# How much gain-matrix error can a multivariable EWMA controller tolerate?

## Question

I control a SiGe epitaxy step from run to run. The outputs are film thickness and germanium fraction, and the knobs are deposition time and GeH4 flow. The controller inverts a square gain matrix $G$, but the chamber has the gain $G+E$, and I don't know $E$. Is there a bound on the size of $E$ that guarantees stability for every EWMA weight $0<\lambda\le 1$? And what can go wrong at the bound?

## Answer

The bound is the smallest singular value of $G$:

$$\lVert E\rVert<\sigma_{\min}(G)\quad\Longrightarrow\quad\text{stable for every }0<\lambda\le 1 .$$

Here $\lVert\cdot\rVert$ is the spectral norm. An error of norm exactly $\sigma_{\min}$ can leave one combination of the outputs beyond the reach of every recipe.

### Premises and conventions

Let $u_t$ be the recipe of run $t$ and $y_t$ its result, both as deviations from a base recipe. Each knob is divided by a chosen step and each output by a chosen tolerance, so all components are dimensionless. There are $n$ knobs and $n$ outputs, and all matrices are real and constant.

The plant is linear, with disturbance $a_t$:

$$y_t=(G+E)u_t+a_t .$$

The controller knows an invertible $G$ and the target $T$. It updates a disturbance estimate $\hat d_t$ and sets the next recipe:

$$\hat d_t=\lambda\,(y_t-Gu_t)+(1-\lambda)\,\hat d_{t-1},\qquad u_{t+1}=G^{-1}(T-\hat d_t).$$

"Undelayed" means that $y_t$ is known before run $t+1$ starts. The knobs have no limits in this model. "Stable" means that, for a constant disturbance, the deviation $e_t=y_t-T$ tends to zero from every starting estimate.

### Step 1: the closed loop

The recipe rule for run $t$ gives $Gu_t=T-\hat d_{t-1}$. Insert this in the update:

$$\hat d_t-\hat d_{t-1}=\lambda\,(y_t-Gu_t-\hat d_{t-1})=\lambda\,(y_t-T)=\lambda e_t .$$

The recipe therefore changes by

$$u_{t+1}-u_t=-G^{-1}(\hat d_t-\hat d_{t-1})=-\lambda G^{-1}e_t .$$

Subtract the plant equations of two successive runs with $a_{t+1}=a_t$:

$$e_{t+1}=e_t+(G+E)(u_{t+1}-u_t)=M e_t,$$

$$M=I-\lambda(G+E)G^{-1}=(1-\lambda)I-\lambda EG^{-1}.$$

### Step 2: the sufficient condition

For every vector $x$, $\lVert Gx\rVert\ge\sigma_{\min}\lVert x\rVert$. Setting $x=G^{-1}z$ gives $\lVert G^{-1}z\rVert\le\lVert z\rVert/\sigma_{\min}$, hence $\lVert G^{-1}\rVert\le 1/\sigma_{\min}$.

The triangle inequality and the product inequality for the spectral norm now give, since $1-\lambda\ge0$,

$$\lVert M\rVert\le(1-\lambda)+\lambda\lVert E\rVert\,\lVert G^{-1}\rVert\le\rho,\qquad \rho=1-\lambda\left(1-\frac{\lVert E\rVert}{\sigma_{\min}}\right).$$

If $\lVert E\rVert<\sigma_{\min}$, the bracket lies between 0 (excluded) and 1 (included). Then $0\le\rho<1$ for every $0<\lambda\le1$, and

$$\lVert e_{t+k}\rVert\le\rho^{\,k}\lVert e_t\rVert\to0 .$$

The recipe settles too, because its changes $-\lambda G^{-1}e_t$ are bounded by a convergent geometric series. This proves the first claim.

### Step 3: the worst direction

Let $p$ and $q$ be unit left and right singular vectors of $G$ that belong to $\sigma_{\min}$:

$$Gq=\sigma_{\min}p,\qquad p^{\mathsf T}G=\sigma_{\min}q^{\mathsf T}.$$

Consider the family of errors

$$E_s=-s\,\sigma_{\min}\,p\,q^{\mathsf T},\qquad s\ge0,\qquad \lVert E_s\rVert=s\,\sigma_{\min}.$$

The second singular-vector relation gives $q^{\mathsf T}G^{-1}=p^{\mathsf T}/\sigma_{\min}$. Thus $E_sG^{-1}=-s\,pp^{\mathsf T}$, and

$$M_s=(1-\lambda)I+\lambda s\,pp^{\mathsf T}.$$

Along $p$ the eigenvalue is $1-\lambda(1-s)$. On the vectors perpendicular to $p$ it is $1-\lambda$. There are three cases:

- **$s<1$:** the eigenvalue along $p$ equals the bound $\rho$, so the estimate of Step 2 cannot be improved from $\lVert E\rVert$ and $\sigma_{\min}$ alone.
- **$s=1$:** the eigenvalue along $p$ is 1 for every $\lambda$, and that part of the deviation never decays.
- **$s>1$:** the eigenvalue along $p$ exceeds 1, and that part grows geometrically.

The case $s=1$ is a defect of the plant, which no choice of weight repairs:

$$p^{\mathsf T}(G+E_1)=\sigma_{\min}q^{\mathsf T}-\sigma_{\min}q^{\mathsf T}=0\quad\Longrightarrow\quad p^{\mathsf T}y_t=p^{\mathsf T}a_t .$$

No recipe affects the combination $p^{\mathsf T}y$. If $p^{\mathsf T}a_t\ne p^{\mathsf T}T$, no controller can bring the run to target. This is the sense in which the plant is uncontrollable, and it proves the second claim. It also shows that no number larger than $\sigma_{\min}$ can replace it in the guarantee.

The error size $s$, in units of $\sigma_{\min}$, is varied along the horizontal axis, and the eigenvalue of $M_s$ along $p$ is plotted for the fixed weights $\lambda=$ 0.1, 0.4 and 1. All three lines pass through 1 at $s=1$: a smaller weight flattens the line but does not move the crossing.

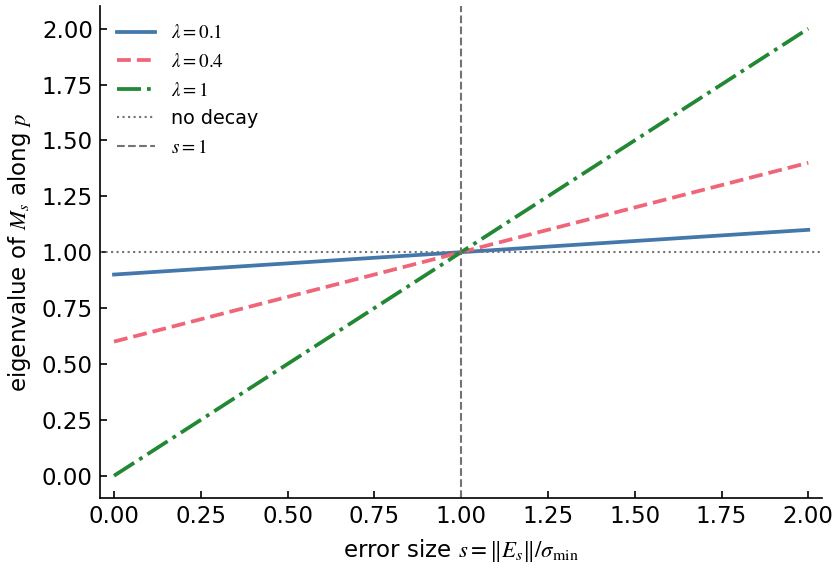

### What the bound does not say

**A larger error need not destabilise the loop.** Take $E=cG$ with $0<c<1$. Then $M=[1-\lambda(1+c)]I$, and $0<\lambda(1+c)<2$ makes the loop stable. Yet $\lVert E\rVert=c\,\sigma_{\max}$ exceeds $\sigma_{\min}$ whenever $c>\sigma_{\min}/\sigma_{\max}$.

**The margin depends on the scales.** Let new outputs be $D_yy$ and new knobs $D_uu$, with invertible diagonal matrices. Then $G$ and $E$ become $D_yGD_u^{-1}$ and $D_yED_u^{-1}$, while $M$ becomes $D_yMD_y^{-1}$. The eigenvalues of $M$ stay the same, but $\sigma_{\min}$ and $\lVert E\rVert$ can change. Both must be computed in the same scales, and passing the test in one set of scales suffices.

### Numerical illustration: SiGe epitaxy

Choose tolerances of 1 nm in thickness and 0.5 percentage points in germanium fraction. One knob step is 10 s of deposition time or 5 % of the base GeH4 flow. The model gains and those of plant A are assumed values. Plant B is the model plus the worst-case error $E_1$ of Step 3.

| Effect of one knob step | Model | Plant A | Plant B |
|---|---|---|---|
| time on thickness (nm) | 2 | 2.5 | 1.61 |
| flow on thickness (nm) | 1.5 | 1.1 | 1.84 |
| time on Ge fraction (points) | 0 | 0.1 | 0.396 |
| flow on Ge fraction (points) | 0.8 | 0.6 | 0.454 |

Dividing the model rows by the tolerances gives

$$G=\begin{pmatrix}g_{11}&g_{12}\\0&g_{22}\end{pmatrix},$$

with $g_{11}=$ 2, $g_{12}=$ 1.50 and $g_{22}=$ 1.60. The smaller eigenvalue of $G^{\mathsf T}G$ is $\sigma_{\min}^2$, so

$$\sigma_{\min}^2=\tfrac12\left[\tau-\sqrt{\tau^2-4g_{11}^2g_{22}^2}\right],\qquad \tau=g_{11}^2+g_{12}^2+g_{22}^2 .$$

The margin is $\sigma_{\min}=$ 1.17.

**Plant A.** The error has norm 0.765, which is below the margin, so the loop is stable for every $0<\lambda\le1$. At $\lambda=$ 0.4 the guaranteed factor per run is $\rho=$ 0.861. The larger eigenvalue of $M$ is 0.698.

**Plant B.** The error has norm 1.17, equal to the margin. The two knobs now move thickness and germanium fraction in the same ratio, so they act as one. The combination they cannot move has $p=($0.442, −0.897$)$ in tolerance units.

Let a constant disturbance put run 0 4 nm above the thickness target and 1 percentage points below the germanium target. Repeated use of $e_{t+1}=Me_t$ gives these deviations:

| Run | A: thickness (nm) | A: Ge (points) | B: thickness (nm) | B: Ge (points) |
|---|---|---|---|---|
| 0 | 4 | −1 | 4 | −1 |
| 1 | 1.61 | −0.818 | 3.03 | −1.24 |
| 2 | 0.489 | −0.635 | 2.45 | −1.38 |
| 4 | −0.186 | −0.353 | 1.89 | −1.52 |
| 8 | −0.140 | −0.0936 | 1.61 | −1.59 |

Plant A goes to target. Plant B tends to $p\,(p^{\mathsf T}e_0)$, which is 1.57 nm in thickness and −1.60 percentage points in germanium fraction. Its germanium deviation ends larger in magnitude than it began.